# Adding a g shell to a spin-orbit potential

A relativistic core potential gives an electron in shell $l$ a potential $V_+$ if $j=l+\tfrac12$ and $V_-$ if $j=l-\tfrac12$. The same pair can be written as $V_{av}+W\,\mathbf l\cdot\mathbf s$, where $V_{av}$ is the spin-free part and $\hbar$ has been divided out of $\mathbf l$ and $\mathbf s$. The figure does this for a model potential at 1 bohr from the nucleus. All shells are deliberately given the same $V_+$ and $V_-$, which real shells would not share, so that only the effect of $l$ remains.

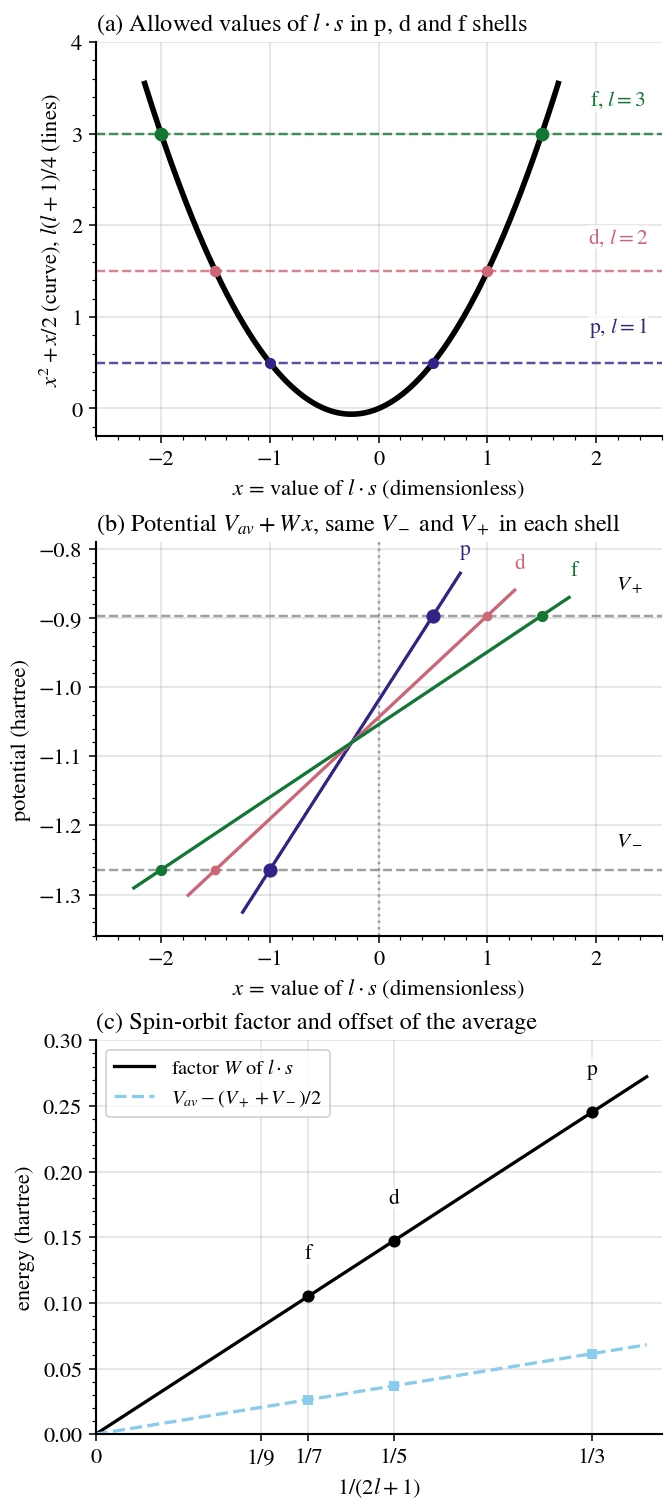

**Question.** A g shell ($l=4$) is added with the same $V_+$ and $V_-$. Which pair of values, in hartree, describes it?

- **A.** $W\approx0.37$, $V_{av}\approx-1.06$
- **B.** $W\approx0.08$, $V_{av}\approx-1.10$
- **C.** $W\approx0.08$, $V_{av}\approx-1.06$
- **D.** $W\approx0.04$, $V_{av}\approx-1.06$

**Answer: C.**

The g shell belongs at the tick $1/9$ in panel (c), where the black line gives $W$. For $V_{av}$, go to the point in panel (b) where the three lines cross. The g line must pass through it too: the allowed values of $\mathbf l\cdot\mathbf s$ are $l/2$ and $-(l+1)/2$, and their midpoint is $-\tfrac14$ for every $l$. The height of the crossing is therefore the plain mean of $V_+$ and $V_-$. From there to the dotted line at $x=0$, the g line climbs by $W/4\approx0.02$, which is also the height of the blue line at $1/9$.

**Why the others fail**

- **A** uses the whole separation $V_+-V_-$ as $W$. In panel (a), each new shell moves both allowed values outward by one half, so the g values are $-2.5$ and $2$, a distance of 4.5. With $W\approx0.37$ the two potentials would lie about 1.7 hartree apart, far more than the gap between the grey dashed lines in panel (b).
- **B** has the right slope but puts $V_{av}$ below the crossing. A rising line that passes through the crossing at $x=-\tfrac14$ must be higher at $x=0$. This value results from swapping the weights of the two $j$ levels; the larger weight belongs to $V_+$, which has $2l+2$ states against $2l$.
- **D** gives the factor that multiplies $\mathbf l\cdot\boldsymbol\sigma$. Since $\mathbf s=\boldsymbol\sigma/2$, it is half of $W$, and used with $\mathbf l\cdot\mathbf s$ it would produce only half the required gap.

The crossing also gives a rule for tabulated potentials: $V_{av}-W/4$ is the plain mean of $V_+$ and $V_-$, whatever the value of $l\ge1$.